\section*{Open-area charge balance for patterned plating height}

For a given molar volume, number of electrons per deposited atom, overall efficiency and open area, the charge passed through a patterned wafer fixes the total deposited volume and the area-weighted mean height. I derive this balance from Faraday's law and then find how an error in the open area changes the mean height.

\subsection*{Premises and conventions}

I divide the open resist area into $N$ non-overlapping regions. Region $k$ exposes an area $A_k$ of flat seed, and the total open area is
\begin{equation}
A=\sum_{k=1}^{N}A_k .
\label{eq:area}
\end{equation}
The resist-covered surface between the openings is not part of $A_k$. Cathodic current is counted as positive, and heights are measured upward from the seed surface. My premises are these.
\begin{enumerate}
\item The resist is insulating and has vertical walls. The deposit fills each opening without voids from the seed up to its top surface, which stays below the top of the resist.
\item The total current $I$ is constant during the plating time $t$, and all of it enters the wafer through the openings. With $I_k(t')$ the current into region $k$ at time $t'$,
\begin{equation}
\sum_{k=1}^{N} I_k(t')=I,\qquad 0\le t'\le t .
\label{eq:current}
\end{equation}
\item Each deposited atom takes up $n$ electrons. A fraction $\varepsilon_k(t')$ of $I_k(t')$ produces metal that remains in the deposit; the rest drives side reactions.
\item The deposit has the same molar volume $V$ everywhere.
\end{enumerate}

\subsection*{Step 1: from regional volume to regional height}

Let $h(x,y)$ be the final height above a point of the seed. By premise 1, the metal in region $k$ occupies the columns between the seed and this surface. Its volume is therefore
\begin{equation}
v_k=\int_{A_k}h(x,y)\,dx\,dy=A_kh_k,
\qquad
h_k=\frac{1}{A_k}\int_{A_k}h(x,y)\,dx\,dy .
\label{eq:volume}
\end{equation}
The regional height $h_k$ is thus an average over the open area of the region, and the top surface need not be flat.

To see what this means for a domed line, I take a line of width $w$ whose height falls parabolically from $h_c$ at the centre to $h_c-b$ at the walls. With $x$ measured from the centre line, its mean height is
\begin{equation}
\frac{1}{w}\int_{-w/2}^{w/2}\left[h_c-b\left(\frac{2x}{w}\right)^2\right]dx
=h_c-\frac{b}{3}.
\label{eq:dome}
\end{equation}
The height to enter in the balance for such a line is $h_c-b/3$. Entering the crown height $h_c$ would overstate the volume by $b/3$ per unit of open area.

\subsection*{Step 2: from regional charge to regional volume}

One mole of deposited metal requires a charge $nF$, where $F$ is the Faraday constant. The useful current in region $k$ is $\varepsilon_kI_k$, so the amount of metal $M_k$, in moles, grows at the rate
\begin{equation}
\frac{dM_k}{dt'}=\frac{\varepsilon_k(t')I_k(t')}{nF}.
\label{eq:rate}
\end{equation}
I integrate from $M_k(0)=0$ and multiply by the molar volume:
\begin{equation}
A_kh_k=VM_k(t)=\frac{V}{nF}\int_0^t\varepsilon_k(t')I_k(t')\,dt' .
\label{eq:regional}
\end{equation}
This equation gives a single regional height once the current and efficiency in that region are known.

\subsection*{Step 3: sum over the regions}

I define the overall efficiency $e$ as the useful charge divided by the total charge:
\begin{equation}
e=\frac{1}{It}\sum_{k=1}^{N}\int_0^t\varepsilon_k(t')I_k(t')\,dt' .
\label{eq:efficiency}
\end{equation}
Summing \eqref{eq:regional} over $k$ and inserting \eqref{eq:efficiency} gives the charge balance
\begin{equation}
\boxed{\sum_{k=1}^{N}A_kh_k=\frac{e\,I\,t\,V}{nF}} .
\label{eq:balance}
\end{equation}
If every $\varepsilon_k$ equals one constant $\varepsilon$, then \eqref{eq:current} reduces \eqref{eq:efficiency} to $e=\varepsilon$. The way the current divides among the regions then drops out of the sum.

If the efficiencies differ, $e$ is their charge-weighted mean. As a check, I let the current into one of two regions rise linearly from $0$ to $I$ while the current into the other falls from $I$ to $0$. Each region receives the charge $It/2$. For constant efficiencies $\varepsilon_1$ and $\varepsilon_2$, this gives $e=(\varepsilon_1+\varepsilon_2)/2$, whatever the two areas are.

Equation \eqref{eq:balance} is one condition on $N$ heights. For $N>1$ it fixes their weighted sum and leaves $N-1$ independent height differences to be set by the regional currents and efficiencies.

\subsection*{Step 4: mean height and area error}

The mean height over all open area is the total volume divided by $A$:
\begin{equation}
\bar h=\frac{\sum_k A_kh_k}{A}=\frac{e\,I\,t\,V}{nFA}.
\label{eq:mean}
\end{equation}
Now suppose that the true open area is $A'=A(1+\delta)$, with $\delta>-1$, where $A$ is the area used in planning. I hold $e$, $I$, $t$, $V$ and $n$ fixed. The true mean height $\bar h'$ then satisfies
\begin{equation}
\frac{\bar h'}{\bar h}=\frac{A}{A'}=\frac{1}{1+\delta},
\label{eq:ratio}
\end{equation}
and its relative deviation from the plan is
\begin{equation}
\frac{\bar h'-\bar h}{\bar h}=-\frac{\delta}{1+\delta}
=-\delta+\frac{\delta^2}{1+\delta}.
\label{eq:error}
\end{equation}
The last term is of second order in $\delta$. To first order, the relative error in mean height is therefore equal and opposite to the relative error in total open area.

Step 4 is illustrated by plotting the relative deviation of the mean height against $\delta$, with $e$, $I$, $t$, $V$ and $n$ held fixed, together with its first-order form. The two curves touch at $\delta=0$, and the exact one lies above the straight line on both sides. The first-order rule therefore overstates the loss of height when the true area is larger than planned and understates the gain when it is smaller.

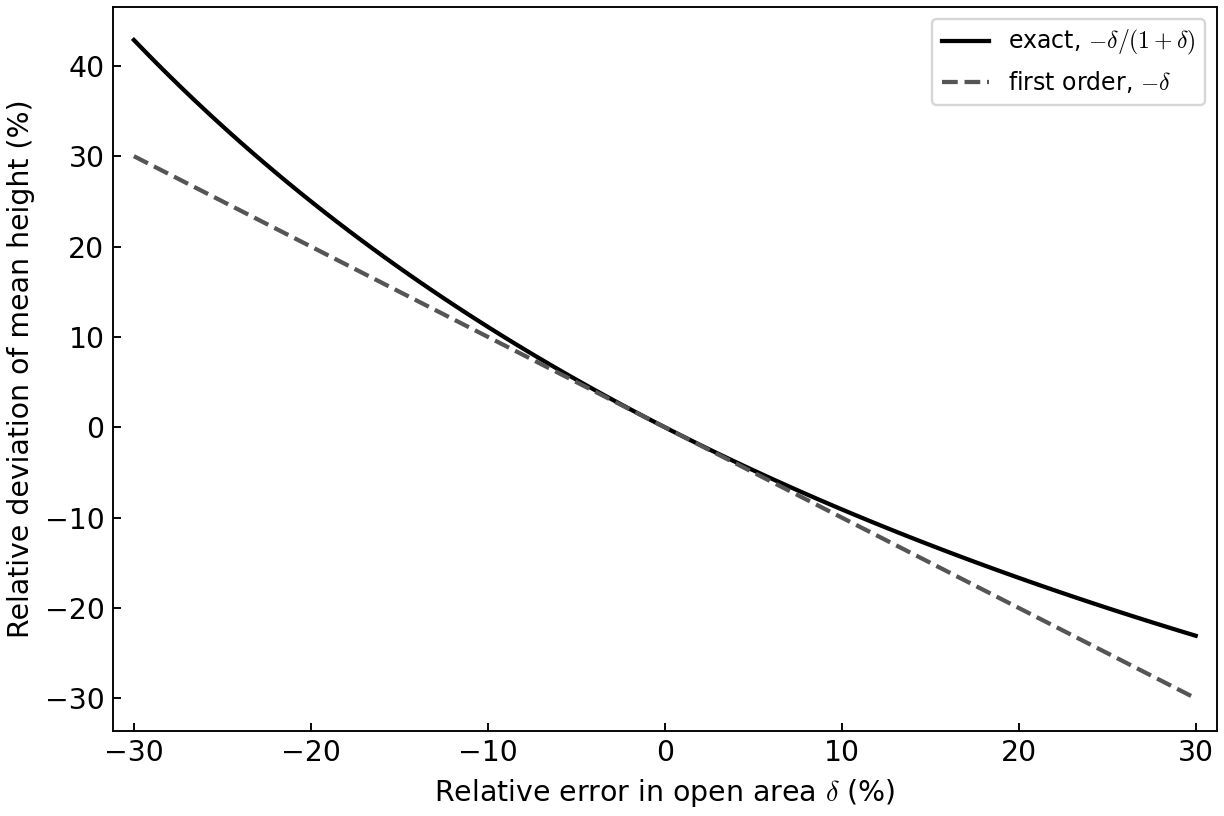

When the area errors differ by region, $A_k'=A_k(1+\delta_k)$, adding the regional areas gives
\begin{equation}
\delta=\sum_{k=1}^{N}\frac{A_k}{A}\,\delta_k .
\label{eq:weighted}
\end{equation}
Each regional error counts in proportion to its share of the planned open area.

The area change also lowers or raises the mean current density $I/A$. If this shifts the overall efficiency from $e$ to $e'$, equation \eqref{eq:mean} replaces \eqref{eq:ratio} by
\begin{equation}
\frac{\bar h'}{\bar h}=\frac{e'}{e}\,\frac{1}{1+\delta}.
\label{eq:effshift}
\end{equation}
The equal-and-opposite rule thus rests on the premise $e'=e$.

\subsection*{Step 5: what the rule says about one region}

I write $h_k=\rho_k\bar h$, so that $\rho_k$ describes the height pattern. Dividing \eqref{eq:balance} by $A\bar h$ gives the constraint $\sum_k(A_k/A)\rho_k=1$. If the pattern changes from $\rho_k$ to $\rho_k'$ along with the area, then at fixed $e$
\begin{equation}
\frac{h_k'}{h_k}=\frac{\rho_k'}{\rho_k}\,\frac{1}{1+\delta}.
\label{eq:single}
\end{equation}
A single region follows the mean-height rule when its $\rho_k$ is unchanged. The charge balance alone does not guarantee that condition.

\subsection*{Step 6: which area carries the error}

The sign in \eqref{eq:error} belongs to a true area that differs from the plan while the charge is held fixed. A different question arises when I calculate the charge from an estimated area $A_{\rm est}=A_{\rm true}(1+u)$ and a target height $h_*$. The charge I then pass is
\begin{equation}
It=\frac{nFA_{\rm est}h_*}{eV}.
\label{eq:recipe}
\end{equation}
Putting this charge and the true area into \eqref{eq:mean} gives
\begin{equation}
\bar h=h_*\frac{A_{\rm est}}{A_{\rm true}}=h_*(1+u).
\label{eq:estimate}
\end{equation}
An overestimated area produces a deposit that is too high. This agrees with \eqref{eq:ratio}, because $A_{\rm true}=A_{\rm est}(1+\delta)$ implies $1+u=1/(1+\delta)$.

\subsection*{Numerical illustration: copper redistribution lines}

I take a wafer of diameter 300 mm with 30 percent of its full disk area open for copper redistribution lines. The planned open area is 212 cm$^2$. The plating current is 4.2 A and the time is 700 s. I assume that the copper deposits from divalent ions, so $n=2$. For the model deposit I assume a molar volume of 7.1 cm$^3$/mol, an overall efficiency of 98 percent and a resist thickness of 8 $\mu$m.

Equation \eqref{eq:balance} gives a metal volume of 106 mm$^3$, and \eqref{eq:mean} gives a planned mean height of 5.00 $\mu$m.

Suppose that dense lines hold 80 percent of the open area and have a made-up regional height of 4.8 $\mu$m, while isolated lines hold the rest. With $a$ the dense-line share, the balance requires the isolated lines to have the regional height
\begin{equation}
h_2=\frac{\bar h-a h_1}{1-a}=5.80\ \mu\mathrm{m}.
\label{eq:isolated}
\end{equation}
Both regional heights lie below the assumed resist thickness.

Now let the true total open area be 3 percent larger than planned, with the charge and efficiency unchanged. The open fraction becomes 30.9 percent of the disk, and the mean height falls to 4.85 $\mu$m. This is a decrease of 2.91 percent, compared with the first-order value of 3 percent. At the same current and efficiency, restoring the planned mean height requires the time $t(1+\delta)=721$ s.